Photon noise at the bottom of a resist film: a wrong optimum and its repair

The absorption coefficient α and the thickness T of a resist film attenuate the light through their product αT, but they enter the number of photons absorbed at the bottom of the film in different ways. The attempt worked below is wrong: it varies T instead of α and claims the same optimum, αT = 1. Its lines are labelled W1 to W4. The equations with plain numbers are correct.

Premises and starting point

A uniform film fills 0 ≤ z ≤ T, with the depth z measured from the illuminated surface. Light of wavelength λ enters at normal incidence with the dose D, an energy per unit area. The mean number of incident photons per unit area is then Φ = Dλ/(hc), where h is Planck's constant and c the speed of light. The intensity falls as exp(−αz). The coefficient α does not change during the exposure, and there is neither scattering nor reflection at either face. The mean number of photons absorbed per unit volume is the loss of photon fluence per unit depth:

n(z) = −d[Φ exp(−αz)]/dz = Φα exp(−αz).   (1)

Absorption events are counted in a cell of area A and height δ that rests on the substrate. The same A and δ are used for all films compared. The slice is thin, δ ≪ T and αδ ≪ 1, and n is given its value at z = T throughout the cell. A photon that enters through the area A is thus absorbed in the cell with the probability p = αδ exp(−αT), and the mean count is

N = ΦAδ α exp(−αT).   (2)

Let the number m of photons entering through A follow a Poisson distribution with mean M = ΦA, and let the photons be absorbed independently. The probability of k absorptions in the cell is a sum over all m ≥ k:

P(k) = Σ [exp(−M) M^m/m!] [m!/(k!(m − k)!)] p^k (1 − p)^(m − k) = exp(−N) N^k/k!.   (3)

The second form follows because the sum over m − k is the series of exp[M(1 − p)], and Mp = N. The count is therefore a Poisson variable whose variance equals its mean. The relative photon noise, defined as the standard deviation of the count divided by its mean, is

ε = 1/√N.   (4)

To make ε least is to make N greatest.

The film to be treated is a zirconium-oxide cluster resist of thickness T₀ = 20 nm. It is modelled as a uniform absorber with an assumed coefficient α₀ = 0.01 nm⁻¹, so the numbers that follow belong to this model. The exposure has λ = 13.5 nm and D = 30 mJ/cm², which gives photons of 91.8 eV and Φ = 20.4 nm⁻². The cell is a square of side 10 nm with the height δ = 1 nm. The optical thickness of the film is x₀ = α₀T₀ = 0.20. Equations (2) and (4) give the starting values N₀ = 16.7 and ε₀ = 24.5 %.

The wrong attempt

The aim is to lower the noise at the bottom without raising the dose. Introduce the optical thickness x = αT and write the count (2) as

N = K x exp(−x), with K = ΦAδ/T.   (W1)

The attempt now argues as follows. The count is a prefactor times a function of x, so it should not matter whether x is adjusted through α or through T. Keep the resist, α = α₀, and vary the thickness. Since dx/dT = α,

dN/dT = Kα(1 − x) exp(−x).   (W2, wrong)

This slope is positive for x < 1 and negative for x > 1, so the best thickness appears to be

T_W = 1/α₀ = 100 nm.   (W3, wrong)

At x = 1 the function x exp(−x) has the value 1/e, where e is the base of the natural logarithm. The prefactor, evaluated for the given film, is K₀ = ΦAδ/T₀ = 102. The attempt therefore predicts

N_W = K₀/e = 37.5 and ε_W = 16.3 %.   (W4, wrong)

Its wrong conclusion is that coating the same resist 5.0 times as thick lowers the noise at the bottom from 24.5 % to 16.3 %.

The symptom

Move the counting cell to the top surface, where the light has not yet been attenuated. By (1) its mean count is

N_top = ΦAδα₀ = 20.4,

whatever the thickness of the film. Since n(z) decreases with depth, no cell of this size in this resist can have a larger mean count. Yet (W4) assigns 37.5 photons to the bottom cell, which is 1/(e x₀) = 1.84 times the count at the top. The attempt has the most strongly shaded slice absorb more than the unshaded one.

This bound is violated whenever x₀ < 1/e. The sign of the slope gives the error away over the wider range x₀ < 1. Thickening the film by ΔT amounts to laying an absorbing layer on top of it. The bottom cell keeps its volume and its absorption coefficient, while the fluence that reaches it is multiplied by exp(−αΔT), which is less than 1. Its count must fall, whereas (W2) says that it rises.

Substitution confirms the contradiction. With α = α₀ and T = T_W, equation (2) gives N = ΦAδα₀/e = 7.50. The attempt does not reproduce the formula from which it started, and its supposed optimum lies below the starting value N₀ = 16.7.

The faulty line

Line (W1) is an identity and is correct. The fault is in (W2), which differentiates with respect to T while treating K = ΦAδ/T as a constant. The factor T in x = αT was introduced by multiplying and dividing (2) by T. Line (W2) lets the T in the numerator grow and holds the T in the denominator fixed.

With dK/dT = −K/T and x/T = α, the product rule gives

∂N/∂T = Kα(1 − x) exp(−x) − Kα exp(−x) = −Kαx exp(−x) = −αN.   (5)

The omitted term, −Kα exp(−x), cancels the whole positive part of (W2). What remains is negative at every thickness, so the zero at x = 1 disappears. Line (W3) inherits the false zero, and (W4) repeats the fault by using the prefactor K₀ of the thin film for the thick one.

The curve that the attempt has maximised is

K₀ α₀T exp(−α₀T) = (T/T₀) ΦAδα₀ exp(−α₀T).   (6)

It is the true count multiplied by T/T₀. It can be read as the count in a cell whose height grows with the film, from δ to δT/T₀. At T_W such a cell is 5.0 nm high instead of 1 nm. It collects more photons than the starting cell because its volume is larger, although the absorbed density in it is lower. The maximum of (6) thus compares cells of different sizes, contrary to the premise that δ is fixed.

The thickness T is varied in the plot, which compares the true count (2) with the curve (6) at α₀ = 0.01 nm⁻¹ and D = 30 mJ/cm², with A and δ fixed. The two agree only at the starting thickness T₀ = 20 nm. The true count falls steadily and is down to 7.50 at T_W = 100 nm, where the curve of the attempt reaches its false optimum of 37.5.

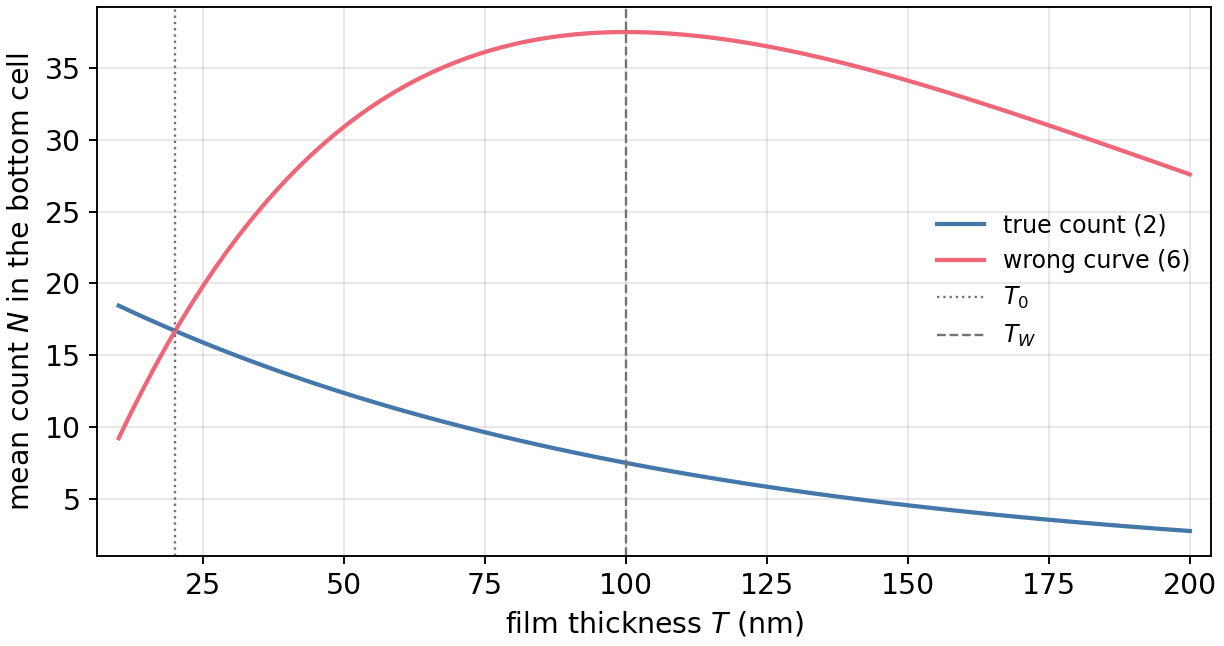

The mended derivation

Hold Φ, A, δ and T fixed and vary α. Now K is indeed a constant, and (2) gives

∂N/∂α = ΦAδ(1 − αT) exp(−αT).   (7)

The derivative is positive for α < 1/T and negative for α > 1/T. The count therefore has its greatest value over all α > 0 at

α_opt = 1/T.   (8)

Inserting (8) into (1) gives the absorbed density at the bottom per unit incident photon fluence:

n(T)/Φ = 1/(eT).   (9)

Each incident photon then has the probability 1/(eT) per unit depth of being absorbed at the bottom. The greatest count and the least noise are

N_max = ΦAδ/(eT) and ε_min = √[eT/(ΦAδ)].   (10)

The different parts played by the two variables show in the logarithmic derivatives of (2):

∂ ln N/∂ ln α = 1 − αT,   ∂ ln N/∂ ln T = −αT.   (11)

The term −αT, common to both, is the shading by the material above the cell. The term 1 is the gain in the absorption of the cell itself, which is proportional to α and independent of T. Raising α brings a gain and a loss, and they balance at αT = 1. Raising T brings the same loss with no gain. At fixed α, equations (2) and (4) give

ε(T) = ε(T₀) exp[α(T − T₀)/2],   (12)

which increases steadily with T and has no stationary point. The condition αT = 1 selects the best absorption coefficient for a given thickness; it does not select a best thickness for a given absorption coefficient. Even if α is readjusted to 1/T at every thickness, (10) shows that the noise grows as √T.

The cost of missing the optimum at fixed T follows from dividing (10) by (2) and taking the square root:

ε/ε_min = √[exp(x − 1)/x].   (13)

This ratio is 1.10 at x = 1/2 and 1.17 at x = 2. For the model film, with x₀ = 0.20, it is 1.50.

The thin-slice premise can be removed. Integrating (1) from T − δ to T, for any 0 < δ < T, gives

N_δ = ΦA exp(−αT) [exp(αδ) − 1].   (14)

This is (2) multiplied by [exp(αδ) − 1]/(αδ). The factor does not contain T, so the relation ∂N/∂T = −αN and equation (12) hold for the finite slice as well. The derivative with respect to α is

∂N_δ/∂α = ΦA exp(−αT) [T − (T − δ) exp(αδ)].

The bracket decreases with α and changes sign once, at

α_δ = −(1/δ) ln(1 − δ/T) = (1/T) [1 + δ/(2T) + …],   (15)

which tends to (8) as δ → 0. For the given film and cell, α_δ = 0.0513 nm⁻¹, against α_opt = 0.0500 nm⁻¹. The count (14) exceeds (2) by 0.50 % at α₀ and by 2.5 % at α_opt. The comparison below uses the thin-slice count (2) throughout.

The size of the error

At the dose of 30 mJ/cm² the four cases are as follows.

Starting film: T = 20 nm, α = 0.0100 nm⁻¹, N = 16.7, ε = 24.5 %.

Thickened film, as wrongly predicted: T = 100 nm, α = 0.0100 nm⁻¹, N = 37.5, ε = 16.3 %.

Thickened film, from (2): T = 100 nm, α = 0.0100 nm⁻¹, N = 7.50, ε = 36.5 %.

Correct optimum: T = 20 nm, α = 0.0500 nm⁻¹, N = 37.5, ε = 16.3 %.

By (6), the attempt overstates the count in the thickened film by the factor T_W/T₀ = 1/x₀ = 5.0. The true noise is therefore 1/√x₀ = 2.24 times the predicted noise. The predicted change also has the wrong sign. The attempt promises that the noise will fall by 33.3 % of its starting value, whereas (12) multiplies it by exp[(1 − x₀)/2], a rise of 49.2 %.

Since N is proportional to D, the error can be expressed as the dose needed to keep the starting noise ε₀. The attempt claims that the thickened film needs D x₀ exp(1 − x₀) = 13.4 mJ/cm². According to (2) it needs D exp(1 − x₀) = 66.8 mJ/cm², more than twice the original dose.

The error is larger still in the lower tail of the distribution. Summing (3) from k = 0 to 5 gives the probability that a bottom cell absorbs at most 5 photons at the original dose. It is 8.4 × 10⁻⁴ in the starting film. The attempt predicts 3.7 × 10⁻¹¹ for the thickened film, where the true value is 0.24.

The count promised in (W4) equals N_max of the 20 nm film. It is reached by keeping that thickness and raising the absorption coefficient by the factor 1/x₀ = 5.0. This film and the thickened one both have αT = 1, so both absorb the fraction 1 − 1/e of the incident photons and transmit the fraction 1/e. The thickened film spreads its absorptions over 5.0 times the depth, and by (9) its absorbed density at the bottom is smaller by that same factor.